# Haar measure on SO(3) and the scaling of a homochoric grid for nickel

**Conventions.** Rotations are active, and angles are in radians unless degrees are stated. A rotation by $\omega\in[0,\pi]$ about the unit axis $\mathbf n$ is represented by the unit quaternion $q=(\cos\chi,\ \mathbf n\sin\chi)$ with $\chi=\omega/2$, or by the SU(2) matrix $q_0-i\,\mathbf q\cdot\boldsymbol\sigma$. Since $q$ and $-q$ give the same rotation, SO(3) is the hemisphere $q_0\ge0$ of $S^3$ with opposite boundary points identified. The distance $\theta$ between two orientations is the angle of the rotation that carries one into the other, $\cos(\theta/2)=|q\cdot q'|$. Hence $d\theta=2\,ds$, where $s$ is arc length on $S^3$. "Random" means distributed according to the Haar measure.

## 1. The measure and its scale

*Find the normalised bi-invariant measure in axis–angle and Euler variables.*

Left or right multiplication by a unit quaternion is linear and preserves the norm, so it preserves area on $S^3$. By the uniqueness of Haar measure on a compact group, the normalised area is the required measure. The area element is $\sin^2\chi\,d\chi\,d\Omega_n$, with $d\Omega_n$ the solid angle of the axis, and the hemisphere has area $\pi^2$.

For $R_z(\alpha)R_y(\beta)R_z(\gamma)$, with $\alpha,\gamma\in[0,2\pi)$ and $\beta\in[0,\pi]$, quaternion multiplication gives

$$q=\left(\cos\tfrac\beta2\cos\tfrac{\alpha+\gamma}2,\ \sin\tfrac\beta2\sin\tfrac{\gamma-\alpha}2,\ \sin\tfrac\beta2\cos\tfrac{\gamma-\alpha}2,\ \cos\tfrac\beta2\sin\tfrac{\alpha+\gamma}2\right).$$

Then $4\,ds^2=d\alpha^2+d\beta^2+d\gamma^2+2\cos\beta\,d\alpha\,d\gamma$, and the square root of the metric determinant is $\sin\beta/8$. Dividing both area elements by $\pi^2$,

$$d\mu=\frac{\sin\beta\,d\alpha\,d\beta\,d\gamma}{8\pi^2}=\frac{\sin^2(\omega/2)\,d\omega\,d\Omega_n}{2\pi^2}.\tag{1}$$

The measure contains no dimensional parameter. Measured with $\theta$, the group is locally a sphere of radius 2 and has total volume $8\pi^2$. A small cell of angular side $\delta$ therefore has measure $\delta^3/8\pi^2$, and the radius 2 sets the angular scale of curvature corrections.

## 2. The distribution of rotation angles

*Find the density, its moments, its two limits and their crossover.*

Integrating (1) over axes gives the density and the cumulative distribution,

$$p(\omega)=\frac{1-\cos\omega}{\pi},\qquad F(\omega)=\frac{\omega-\sin\omega}{\pi}.\tag{2}$$

Integration by parts gives $\int_0^\pi\omega\cos\omega\,d\omega=-2$ and $\int_0^\pi\omega^2\cos\omega\,d\omega=-2\pi$, so

$$\langle\omega\rangle=\frac\pi2+\frac2\pi,\qquad \operatorname{var}\omega=\frac{\pi^2}{12}-\frac4{\pi^2}.$$

The mean is **126.5°** and the standard deviation is 37.0°. The median, from $\omega-\sin\omega=\pi/2$, is 132.3°.

**Small angles.** Taylor expansion of (2) gives

$$p=\frac{\omega^2}{2\pi}\left[1-\frac{\omega^2}{12}+O(\omega^4)\right],\qquad F=\frac{\omega^3}{6\pi}\left[1-\frac{\omega^2}{20}+O(\omega^4)\right].$$

The leading term of $F$ is the flat volume $4\pi\omega^3/3$ divided by $8\pi^2$.

**Large angles.** With $\epsilon=\pi-\omega$,

$$p=\frac2\pi\left[1-\frac{\epsilon^2}4+O(\epsilon^4)\right],\qquad 1-F=\frac{2\epsilon}\pi\left[1-\frac{\epsilon^2}{12}+O(\epsilon^4)\right].$$

**Crossover.** The leading forms $\omega^2/2\pi$ and $2/\pi$ meet at $\omega=2$, or 114.6°, which is the radius found in part 1. There the density is $\sin^2 1$, or 0.708, times their common value.

## 3. The homochoric map

*Find radial coordinates in which the measure is uniform, and determine their distortion.*

Put $\mathbf h=f(\omega)\,\mathbf n$ and require $d\mu=d^3h/\pi^2$. Equation (1) then demands $f^2f'=\tfrac12\sin^2(\omega/2)$ with $f(0)=0$, so

$$f^3=3\int_0^\chi\sin^2u\,du=\tfrac34(\omega-\sin\omega),\qquad f=\frac\omega2\left[1-\frac{\omega^2}{60}+O(\omega^4)\right].\tag{3}$$

The group fills a ball of radius $H=(3\pi/4)^{1/3}$ and volume $\pi^2$. Splitting $d\mathbf h$ into radial and tangential parts turns the metric into

$$d\theta^2=4\left(\lambda_r^2\,dh_r^2+\lambda_t^2\,dh_t^2\right),\qquad \lambda_r=\frac1{2f'}=\frac{f^2}{\sin^2\chi},\qquad \lambda_t=\frac{\sin\chi}{f}.\tag{4}$$

The product $\lambda_r\lambda_t^2=1$ expresses equal volume. Define the anisotropy $A=\lambda_r/\lambda_t=f^3/\sin^3\chi$, so that $\lambda_r=A^{2/3}$ and $\lambda_t=A^{-1/3}$. Its limits are

$$A=1+\frac{3\omega^2}{40}+O(\omega^4),\qquad A=\frac{3\pi}4-\frac{3\epsilon}2+O(\epsilon^2).$$

Between them,

$$\frac{d\ln A}{d\chi}=\frac{3(1-A\cos\chi)}{A\sin\chi}>0,$$

because $f^3\cos\chi<3\int_0^\chi\sin^2u\cos u\,du=\sin^3\chi$. The anisotropy thus rises monotonically from 1 to 2.36.

## 4. Cubic symmetry

*Find the part of the ball needed for nickel, and the angle at which symmetry changes the law (2).*

Nickel is face-centred cubic (compiled structure, Li 2021). Orientations related by one of the 24 proper rotations of the cube are taken as equivalent. The fundamental zone $Z$ consists of the orientations closer to the identity than to any other of these rotations. By invariance its measure is $1/24$, and its homochoric volume is $V=\pi^2/24$.

The defining condition is $q_0\ge|q\cdot q_s|$ for every symmetry quaternion $q_s$. In terms of the Rodrigues vector $\boldsymbol\rho=\mathbf n\tan\chi$, the quarter turns and the threefold rotations give

$$|\rho_i|\le t=\sqrt2-1,\qquad |\rho_1|+|\rho_2|+|\rho_3|\le1.\tag{5}$$

The half turns give $|\rho_i|\le1$ and $|\rho_i\pm\rho_j|\le\sqrt2$, which follow from (5). The zone is a truncated cube whose vertices are $(t,t,1-2t)$ with all permutations and signs. Its largest angle $\omega_m$ obeys $\tan^2(\omega_m/2)=23-16\sqrt2$, so $\omega_m$ is **62.8°**. By part 3, the largest anisotropy in $Z$ is 1.096, and the largest radial stretch $\lambda_m$ is 1.063.

The disorientation is the angle $\omega$ of the representative in $Z$. For $\omega\le\pi/4$ the sphere $|\boldsymbol\rho|=\tan\chi$ lies inside $Z$, so its density and cumulative distribution are

$$p_c=24\,p(\omega),\qquad F_c=\frac{24}\pi(\omega-\sin\omega).\tag{6}$$

Beyond $\pi/4$ the cube faces remove six caps, each of solid angle $2\pi(1-t\cot\chi)$. The triangular faces are reached at $\tan\chi=1/\sqrt3$, that is $\omega=\pi/3$, before the caps overlap at $\tan\chi=\sqrt2\,t$. Hence

$$p_c=24\,p(\omega)\,(3t\cot\chi-2)=\frac{24}\pi\left[3t\sin\omega-2(1-\cos\omega)\right],\qquad \frac\pi4\le\omega\le\frac\pi3.$$

The crossover at $\pi/4$ is a cusp, where the slope changes from $12\sqrt2/\pi$ to the negative value $12\sqrt2\,(3t-2)/\pi$. Of all random orientations, 59.8% have a disorientation below $\pi/4$ and 99.2% have one below $\pi/3$.

## 5. Size of the dictionary

*Tile homochoric space with cubes of side $a=\delta/2$, aligned with the crystal axes. The indexing dictionary holds the centre of every cube that meets $Z$. Find its size, averaged over uniform translations of the grid.*

By (4), $\delta$ is the angular step at the origin. The mean count $\bar N$ is the volume of the set of admissible centres divided by $a^3$.

To find that set, write $\boldsymbol\rho=g\,\mathbf h$ with $g=\tan\chi/f$. Since $A\ge1$,

$$\frac{d\ln g}{d\chi}=\frac1{\sin\chi}\left(\frac1{\cos\chi}-\frac1A\right)>0.$$

Reducing any $|h_i|$ therefore increases none of the $|\rho_j|$, and by (5) it keeps a point inside $Z$. The set of admissible centres is consequently obtained by cutting $Z$ along the three coordinate planes, separating the pieces by $a$ and filling the gaps with slabs, bars and one cube. Its volume is $V+3Sa+3La^2+a^3$.

Here $L=2f(\pi/4)$ is the length of $Z$ along an axis, and $S$ is the area of its section by a coordinate plane. Since $2t<1$, that section is the square $|\rho_1|,|\rho_2|\le t$, so

$$S=4\int_0^{\pi/4}\left[f\!\left(2\arctan\frac{t}{\cos\varphi}\right)\right]^2d\varphi.$$

Numerically, $L$ is 0.7774 and $S$ is 0.5821. The result is

$$\bar N=N_0+\frac{12S}{\delta^2}+\frac{6L}\delta+1,\qquad N_0=\frac{\pi^2}{3\delta^3}.\tag{7}$$

**Fine grids.** As $\delta\to0$,

$$\bar N=N_0\left[1+\frac{\delta}{\delta_\times}+O(\delta^2)\right],\qquad \delta_\times=\frac{\pi^2}{36S}.$$

The surface term equals the volume term at the crossover $\delta_\times$, which is **27.0°**.

**Coarse grids.** As $\delta\to\infty$, the count of cubes tends to one as $1+6L/\delta$. Their centres are guaranteed to lie in the ball, and so to represent rotations, if $f(\omega_m)+\sqrt3\,\delta/4\le H$. This holds for steps up to 105°, a range that includes the crossover.

The mean count $\bar N$ follows the $\delta^{-3}$ line of the volume term $N_0$ on fine grids and lies increasingly far above it, in ratio, as the step grows. The logarithmic plot shows (7) for nickel against $\delta$, together with its volume and surface terms, which cross at $\delta_\times$, or 27.0°. There $\bar N$ is already 2.35 times $N_0$, the excess over 2 coming from the last two terms of (7).

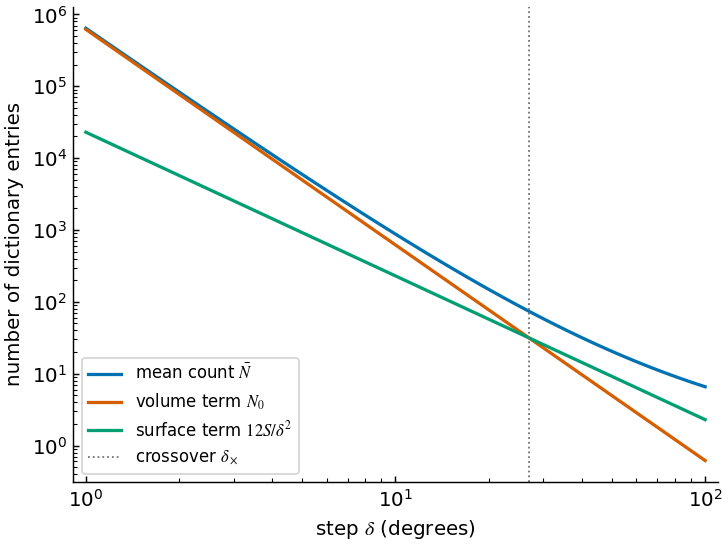

| Step $\delta$ (degrees) | $N_0$ | $\bar N$ | Excess over $N_0$ (%) |
|---|---|---|---|
| 0.5 | 4.95 × 10⁶ | 5.04 × 10⁶ | 1.86 |
| 1 | 6.19 × 10⁵ | 6.42 × 10⁵ | 3.75 |
| 2 | 7.73 × 10⁴ | 8.32 × 10⁴ | 7.59 |
| 5 | 4950 | 5920 | 19.6 |

## 6. Angular error and detector scale

*Round each orientation to the centre of its cube. Find the error to leading order in $\delta$, and size the grid for a model detector.*

A random orientation is uniform within a cube interior to $Z$, so its displacement from the centre has covariance $a^2/12$ times the unit matrix. Equation (4) gives

$$\theta_{\rm rms}=\frac{K\delta}{2},\qquad K^2=\frac{1}{3}\left(A^{4/3}+\frac{2}{A^{2/3}}\right).$$

The term linear in $\ln A$ cancels, leaving $K^2=1+\tfrac49(\ln A)^2+\dots$, and thus

$$K=1+\frac{\omega^4}{800}+O(\omega^6).$$

Equal volume therefore postpones the effect of distortion on the root-mean-square error to fourth order in $\omega$. Since $K$ increases with $A$, it is at most 1.0019 in $Z$, against 1.192 at $\omega=\pi$.

The largest displacement is half a body diagonal, $\sqrt3\,a/2$. To leading order in $\delta$, the error in $Z$ obeys

$$\theta\le\frac{\sqrt3}2\lambda_m\delta.\tag{8}$$

Take a flat model detector with an assumed pixel size $b$ of 0.3 mm, at an assumed distance $D$ of 20 mm from the source of the diffraction pattern. A rotation by $\theta$ about an axis parallel to the detector moves the feature at the foot of the normal by $D\tan\theta$. Define the tolerance $\theta_0$ by a shift of one pixel, $\theta_0=\arctan(b/D)$. The two lengths then enter the count through the ratio $b/D$.

Setting the bound (8) equal to $\theta_0$ gives $\delta=2\theta_0/(\sqrt3\,\lambda_m)$. For $b\ll D$, equation (7) becomes

$$\bar N=\frac{\sqrt3\,\pi^2}8\lambda_m^3\left(\frac Db\right)^3\left[1+\frac{2}{\sqrt3\,\lambda_m\delta_\times}\frac bD+O\!\left(\frac{b^2}{D^2}\right)\right].$$

For this model the tolerance is 0.859°, the step is 0.934°, and (7) gives **7.87 × 10⁵ entries**. Halving the pixel size multiplies the leading term by 8.

## 7. Lower bound and random dictionaries

*Compare the grid with the covering bound and with $M$ independent random entries.*

By invariance, one entry covers the fraction $F_c(\theta_0)$ of all orientations to within $\theta_0$. For $\theta_0\le\pi/4$, complete coverage by any dictionary therefore requires

$$M\ge M_\times=\frac1{F_c(\theta_0)}=\frac{\pi}{4\theta_0^3}\left[1+\frac{\theta_0^2}{20}+O(\theta_0^4)\right].$$

For the model detector $M_\times$ is 2.33 × 10⁵. As $\theta_0\to0$, the grid exceeds this bound by the factor $\sqrt3\,\pi\lambda_m^3/2$, which is 3.27.

For random entries, the disorientation from the nearest one exceeds $\theta$ with probability

$$P(\theta)=\left[1-F_c(\theta)\right]^M.\tag{9}$$

**Few entries.** For $M\ll M_\times$, the covered fraction is

$$1-P(\theta_0)=\frac{M}{M_\times}\left[1-\frac{M-1}{2M_\times}+\dots\right].$$

**Many entries.** For $M\gg M_\times$, the uncovered fraction decays exponentially in $M$, so $M_\times$ is also the crossover between linear growth and saturation. A random dictionary as large as the grid of part 6 leaves 3.4% of orientations outside the tolerance.

To find the mean-square error at large $M$, put $y=2f(\theta)$. Then $F_c=4y^3/\pi$ for $\theta\le\pi/4$, and inverting (3) gives $\theta^2=y^2+y^4/30+O(y^6)$. Angles above $\pi/4$ have probability $[1-F_c(\pi/4)]^M$, which is exponentially small. With $\theta_M=(\pi/4M)^{1/3}$, equation (9) tends to $\exp(-y^3/\theta_M^3)$, and the moments are $\langle y^k\rangle=\theta_M^k\,\Gamma(1+k/3)\,[1+O(1/M)]$. Hence

$$\langle\theta^2\rangle=\theta_M^2\left[\Gamma\!\left(\tfrac53\right)+\frac{\Gamma(7/3)}{30}\,\theta_M^2+O(1/M)\right].$$

At equal size, $M=N_0$, the scale is $\theta_M=(3/4\pi)^{1/3}\delta$. The leading root-mean-square error is then 0.589 times $\delta$, whereas rounding on the grid gives between $1/2$ and 0.5010 times $\delta$. Both errors scale as the inverse cube root of the number of entries. In the fine-grid limit, a random dictionary for nickel therefore needs between **1.629 and 1.638 times** as many entries to match the root-mean-square rounding error of the homochoric grid.